Lecturer: Nitrogen carrying dilute ZrCl₄ leaves a heated pipe at x = 0 and enters the cooled inlet section of a trap. The gas arrives just saturated, at partial pressure p₀. Beyond x = 0 the saturation pressure at the wall is taken to fall as pₛ = p₀ exp(−x/b). Small coupons flush with the wall give these deposits:

Run 1
x = 5 cm: D₁ = 8.27 mg/cm²
x = 10 cm: D₂ = 7.11 mg/cm²
x = 15 cm: D₃ = 4.76 mg/cm²

Run 2, carrier flow doubled, same p₀ and wall temperatures
x = 5 cm: E₁ = 11.08 mg/cm²
x = 10 cm: E₂ = 12.29 mg/cm²

The readings are made up for this exercise and rounded as data are. Each has an independent relative standard error of 0.5 percent. Find b, the relaxation length a of the wall uptake, and the position of the deposit peak in run 1.

Student: The gas is richest in ZrCl₄ at x = 0. Why isn't the peak there?

Lecturer: Because the net flux to the wall follows the excess over saturation, J = K(p − pₛ), and that excess is zero at x = 0. Take steady plug flow without axial diffusion, condensation at the wall alone, and constant carrier molar flow F, total pressure P, perimeter w and uptake coefficient K. For dilute ZrCl₄ the mole balance is

(F/P) dp/dx = −wK(p − pₛ), so dp/dx = −(p − pₛ)/a, with a = F/(PwK).

Student: Then solve it for the excess, not for p.

Lecturer: Good. With y = p − pₛ,

dy/dx = −y/a + (p₀/b) exp(−x/b), y(0) = 0.

Multiply by exp(x/a) and integrate from 0 to x. For a ≠ b,

y = p₀ a [exp(−x/b) − exp(−x/a)]/(b − a).

A coupon exposed for time t collects MKyt per area, where M is the molar mass. Since Ka = F/(Pw),

D(x) = C [exp(−x/b) − exp(−x/a)]/(b − a), C = MtFp₀/(Pw).

Student: That leaves three unknowns, a, b and C, and run 1 has three readings. Why do I need run 2?

Lecturer: Swap a and b in D(x).

Student: Both the numerator and the denominator change sign. D stays the same. Could I measure the gas instead?

Lecturer: Adding pₛ to y gives p = p₀[b exp(−x/b) − a exp(−x/a)]/(b − a), which the swap also leaves unchanged. So run 1 yields two lengths without their names. Call them ℓ₁ > ℓ₂. With coupon spacing s, put u = exp(−s/ℓ₁) and v = exp(−s/ℓ₂). Then

r₁ = D₂/D₁ = (u² − v²)/(u − v) = u + v,
r₂ = D₃/D₁ = (u³ − v³)/(u − v) = u² + uv + v².

Student: So uv = r₁² − r₂, and u and v are the roots of z² − r₁z + r₁² − r₂ = 0.

Lecturer: Yes: z = [r₁ ± √(4r₂ − 3r₁²)]/2. The data give r₁ = 0.8597 and r₂ = 0.5756, hence u = 0.576 and v = 0.284. From ℓ = −s/ln z,

ℓ₁ = 9.05 cm, ℓ₂ = 3.97 cm.

Student: With readings good to 0.5 percent, I'd trust those lengths to about the same level.

Lecturer: Let's derive it. Differentiating the quadratic at z = u gives

(u − v) du = dr₂ − (u + 2v) dr₁.

Let δᵢ be the relative error of Dᵢ. Then dr₁ = r₁(δ₂ − δ₁) and dr₂ = r₂(δ₃ − δ₁), so

du = [v(2u + v)δ₁ − (u + 2v)r₁δ₂ + r₂δ₃]/(u − v).

Swapping u and v gives

dv = −[u(2v + u)δ₁ − (v + 2u)r₁δ₂ + r₂δ₃]/(u − v).

The lengths follow from dℓ₁ = ℓ₁² du/(su) and dℓ₂ = ℓ₂² dv/(sv). Adding the independent δ terms in quadrature, to first order, gives standard errors of 0.59 cm for ℓ₁ and 0.29 cm for ℓ₂. These are 6.5 and 7.3 percent. The small denominator u − v amplifies the reading errors.

Student: Then the peak position must be just as poor.

Lecturer: First locate it. Setting dD/dx = 0 gives exp(−x/b)/b = exp(−x/a)/a, so

xₘ = ab ln(b/a)/(b − a).

D is zero at x = 0, positive beyond it and tends to zero far downstream, so this single stationary point is the maximum. The formula is also unchanged by the swap, so we can use it before naming the lengths: xₘ = 5.83 cm.

Student: And for its error I combine the errors of ℓ₁ and ℓ₂ in quadrature?

Lecturer: No, they come from the same three readings. Write xₘ = ln(α/β)/(α − β) with α = 1/ℓ₂ and β = 1/ℓ₁. Differentiation gives

dxₘ = [(ℓ₂ − xₘ) dα + (xₘ − ℓ₁) dβ]/(α − β).

Since dα = −dv/(sv), dβ = −du/(su) and s(α − β) = ln(u/v),

dxₘ = [(xₘ − ℓ₂) dv/v + (ℓ₁ − xₘ) du/u]/ln(u/v).

Insert du and dv, and collect each δᵢ before squaring. The coefficients of δ₁, δ₂ and δ₃ are −9.83, 12.5 and −2.64 cm. The standard error is 0.080 cm, or 1.4 percent.

Student: That's a smaller percentage than for either length. Where did the amplification go?

Lecturer: Each δᵢ enters du and dv with opposite signs, while both weights in dxₘ are positive here because xₘ lies between ℓ₂ and ℓ₁. The contributions partly cancel. Your quadrature of the two lengths would drop that correlation and give 0.29 cm.

Student: Fine, but which length is a? I'd guess the shorter one.

Lecturer: Test the guess with run 2. The length b is set by the wall temperatures and stays put. With K, P and w held, a = F/(PwK) doubles, so its exponential exp(−s/a) is replaced by its square root. The ratio q = E₂/E₁ is again a sum of two exponentials:

if a = ℓ₂: q = u + √v = 1.109,
if a = ℓ₁: q = √u + v = 1.043.

The readings give q = 1.109.

Student: That favours a = ℓ₂, but the predictions have errors too.

Lecturer: They do. For the first option the prediction changes by du + dv/(2√v), for the second by du/(2√u) + dv. Again collect each δᵢ before squaring. Then add the variance of the measured q, which is 2q²ε², where ε is the relative error of one reading. The mismatch is 0.062 standard errors for a = ℓ₂ and 4.5 for a = ℓ₁. The data therefore favour the first assignment:

a = 4.0 ± 0.3 cm
b = 9.1 ± 0.6 cm
xₘ = 5.83 ± 0.08 cm

Student: So in run 2 the peak should have moved downstream.

Lecturer: Replace a by 2a in the peak formula: it moves to 8.5 cm. The wall temperatures are the same; the faster gas carries its excess farther before the wall takes it up.

The plot below shows the deposit profiles for ℓ₁ = 9.05 cm and ℓ₂ = 3.97 cm, with a doubled in run 2 and each curve scaled to the reading at x = 5 cm. At x = 10 cm the run 2 curve for a = ℓ₂ meets the reading, while the one for a = ℓ₁ passes below it. Compare the run 1 curve with the a = ℓ₂ curve to see the peak move downstream.

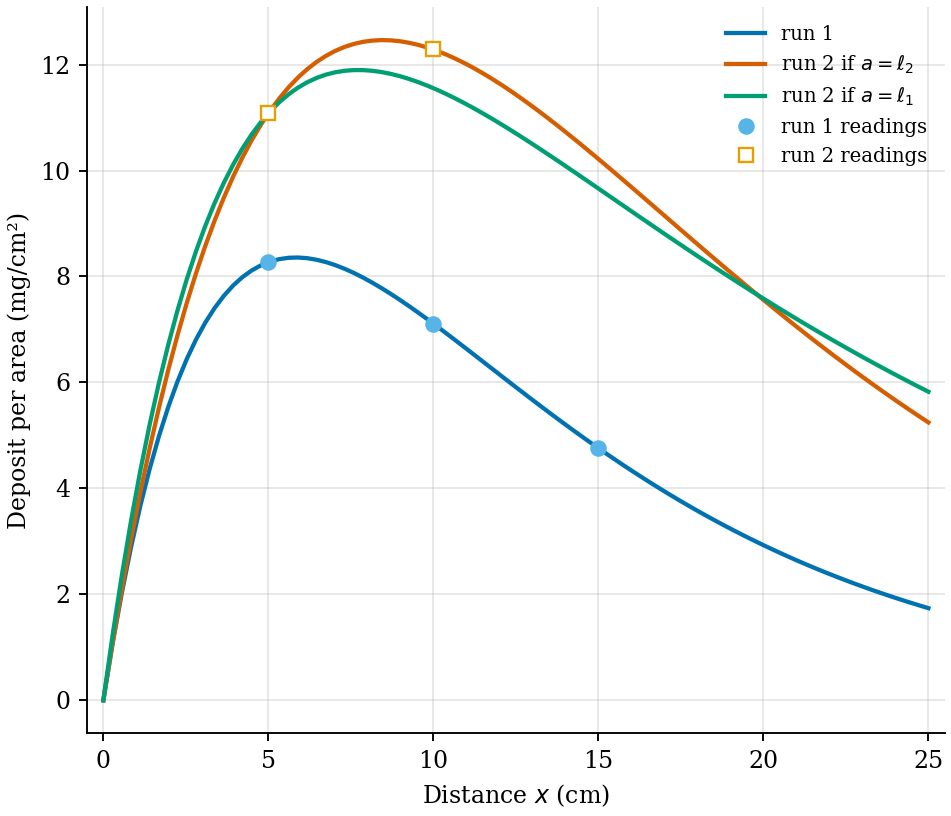

